# False uniaxial anisotropy from a single tetrahedron cut

We computed the transport tensor $T_{ij}(E)=\langle v_iv_j\,\delta(E-\varepsilon)\rangle$, a Brillouin-zone average over band energy $\varepsilon$ and velocity $\mathbf v$, for a model simple-cubic $s$ band. Linear tetrahedron integration was used, with every mesh cell divided along the same body diagonal, (1,1,1). Cubic symmetry requires $T_{xy}=0$, so the signal in Fig. 1(b) is purely numerical. The cut is still invariant under permutations of the axes, which makes the three diagonal elements equal, and likewise the three off-diagonal ones. The two panels therefore fix the whole tensor. Its principal values are

$$T_\parallel=T_{xx}+2T_{xy},\qquad T_\perp=T_{xx}-T_{xy},$$

along [111] and in the plane normal to it. The false anisotropy, relative to the mean principal value, is

$$A=\frac{T_\parallel-T_\perp}{T_{xx}}=\frac{3T_{xy}}{T_{xx}}.$$

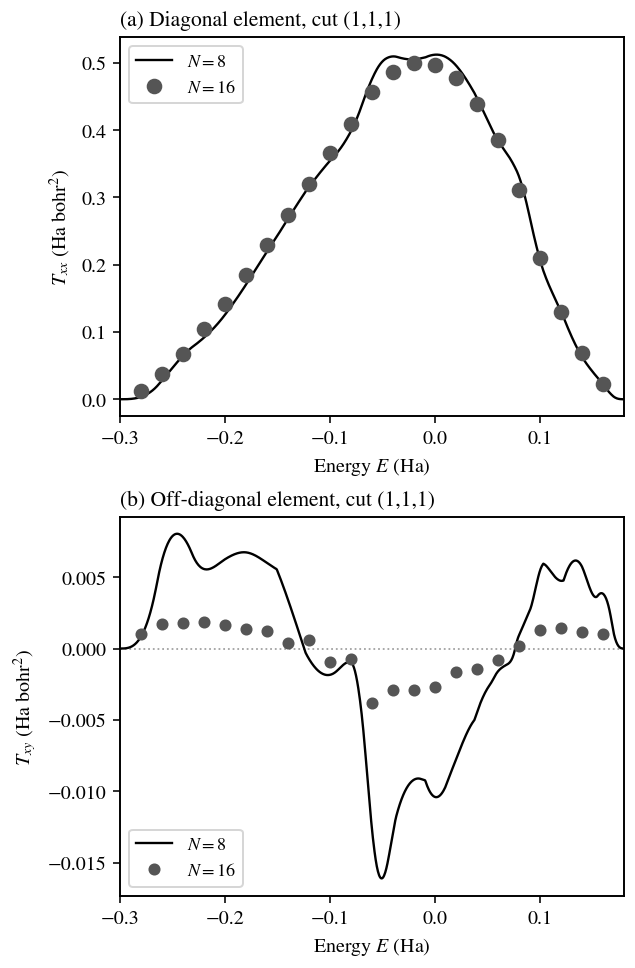

**Figure 1.** Transport tensor of a model simple-cubic band (nearest- and second-neighbour hopping 0.04 and 0.005 Ha, lattice constant 6 bohr), per cell and per spin, from linear tetrahedron integration with the single cut (1,1,1). (a) Diagonal element $T_{xx}=T_{yy}=T_{zz}$. (b) Off-diagonal element $T_{xy}=T_{yz}=T_{xz}$, on an enlarged vertical scale; the dotted line marks the exact value, zero. Lines: $N=8$ mesh divisions per axis; circles: $N=16$.

The largest $|T_{xy}|$ does not give the largest $|A|$. At the deepest minimum of the solid curve in (b), three times the depth, divided by the height of the solid curve at the same energy in (a), gives $|A|\approx0.10$. The negative sign makes [111] the direction of lowest $T$. Near the band bottom, at $E=-0.25$ Ha, the off-diagonal element is only about half as large, but $T_{xx}$ has fallen to roughly 0.045 Ha bohr$^2$. There $A\approx3(0.008)/0.045\approx0.5$, and [111] has become the direction of highest $T$. For a constant relaxation time, the low-temperature conductivity is proportional to $T$ at the Fermi level. A lightly filled cubic band would thus appear to conduct about 1.6 times better along [111] than across it. Interpolating between the neighbouring circles at this energy gives $A\approx3(0.0018)/0.052\approx0.1$ for $N=16$.

The solid curve's two interior zero crossings in (b) mark the Fermi levels at which the $N=8$ conductivity would look isotropic. Elsewhere in the band, averaging the tensors from all four body-diagonal cuts removes $A$ at any $N$. This average leaves $T_{xx}$ unchanged, including its discretization error.